\section*{Model and conventions}

Sb in Si is profiled with 250 eV Cs$^+$, with a mixed zone of depth $w=$ 1.5 nm. Depth $x$ runs downward from the surface, which recedes at constant speed $v$. The diffusivity is $D$ for $0<x<w$ and zero below. The Sb layer has already entered the zone, so the arriving Si is free of Sb. Sb leaves the surface at the rate $v\,c(0)$ per area, and the signal is proportional to this rate. In the frame of the surface, the downward flux and the balance are
\begin{equation}
J=-D\,\partial_x c-vc,\qquad \partial_t c=D\,\partial_x^2c+v\,\partial_x c .
\end{equation}
At the surface $J(0)=-vc(0)$, hence $\partial_xc(0)=0$. For a mode $c=f(x)e^{-\lambda t}$ the eroded depth is $vt$, so the tail length is $L=v/\lambda$.

\section*{Wrong attempt}

``No Sb arrives from below, so
\begin{equation}
-D\,\partial_xc(w)=0 .\qquad\text{(wrong)}
\end{equation}
Multiplying the mode equation by $e^{vx/D}f$ and integrating gives
\begin{equation}
\lambda\int_0^w e^{vx/D}f^2\,dx=D\int_0^w e^{vx/D}f'^2\,dx .
\end{equation}
\textbf{Predict:} which $f$ decays most slowly? A constant, with $\lambda=0$. Therefore $L=\infty$.'' (wrong)

\section*{Symptom and faulty line}

A uniform zone holds $wc$ atoms per area and emits $vc$ per area and time. After $w/v$ it has emitted its whole content, yet the attempt leaves it full.

\textbf{Predict:} where do the extra atoms come from? The faulty line is equation (2). It leaves $J(w)=-vc(w)$, an upward supply of Sb from Si that contains none.

\section*{Mended derivation}

The total flux must vanish at the bottom:
\begin{equation}
-D\,\partial_xc(w)-vc(w)=0 .
\end{equation}
Set $h=v/2D$ and $f=e^{-hx}\phi$. Then
\begin{equation}
\phi''=-k^2\phi,\quad \lambda=Dk^2+\frac{v^2}{4D},\quad \phi'(0)=h\phi(0),\quad \phi'(w)=-h\phi(w).
\end{equation}
\textbf{Predict:} can $k^2$ be zero or negative? Multiplying by $\phi$ and integrating gives
\begin{equation}
k^2\int_0^w\phi^2dx=\int_0^w\phi'^2dx+h\left[\phi(0)^2+\phi(w)^2\right]>0 .
\end{equation}
So $\phi=\cos kx+(h/k)\sin kx$, and the bottom condition becomes
\begin{equation}
\tan kw=\frac{2hk}{k^2-h^2},
\end{equation}
where both sides diverge if $k=h$. The half-angle formula splits this into $k\tan(kw/2)=h$ and $k\cot(kw/2)=-h$. The first has one root in $0<kw<\pi$; the second has none there. With this lowest root,
\begin{equation}
L=\frac{v}{Dk^2+v^2/4D}=\frac{\sin kw}{k}=\frac{4D}{v}\sin^2\frac{kw}{2}.
\end{equation}
\textbf{Predict} the two limits. Strong mixing, $D\to\infty$ at fixed $v$ and $w$, sends $kw\to0$ and $L\to w$. Weak mixing, $D\to0$, sends $kw\to\pi$ and $L\to4D/v$.

\section*{Size of the error}

Take an assumed $v=$ 0.02 nm/s and an assumed $D=$ 0.02 nm$^2$/s. The root is $k=$ 0.769 nm$^{-1}$, and the model gives $L=$ 1.19 nm instead of infinity.

The tail length first rises with $D$ close to the weak-mixing limit $4D/v$, then bends over and levels off towards the zone depth $w$, staying below both limits throughout. The plot shows $L$ from the lowest root against $D$, with $v=$ 0.02 nm/s and $w=$ 1.5 nm held fixed.

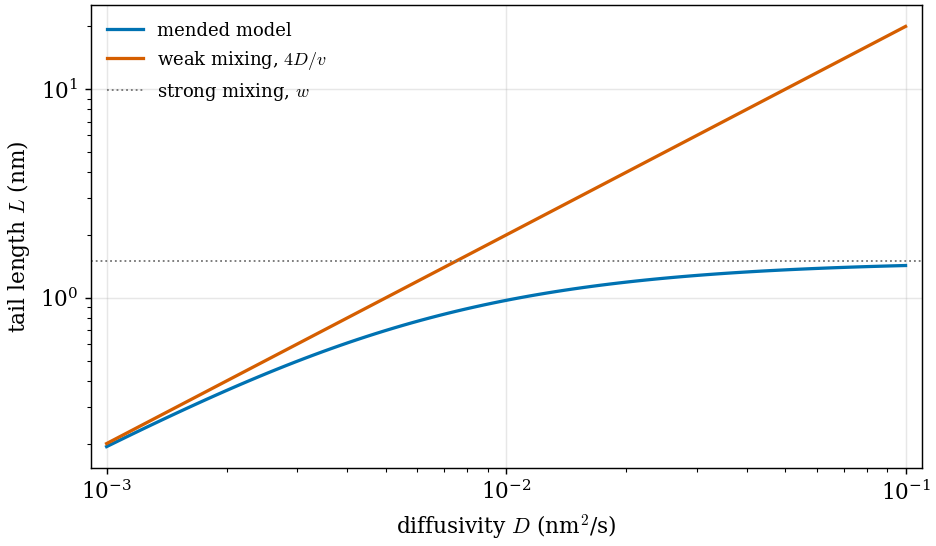

Once the slowest mode alone remains, eroding a further 5 nm multiplies the signal by 0.0149. The wrong attempt multiplies it by 1, so it overstates the remaining signal by a factor of 67.1. This factor grows without bound with eroded depth.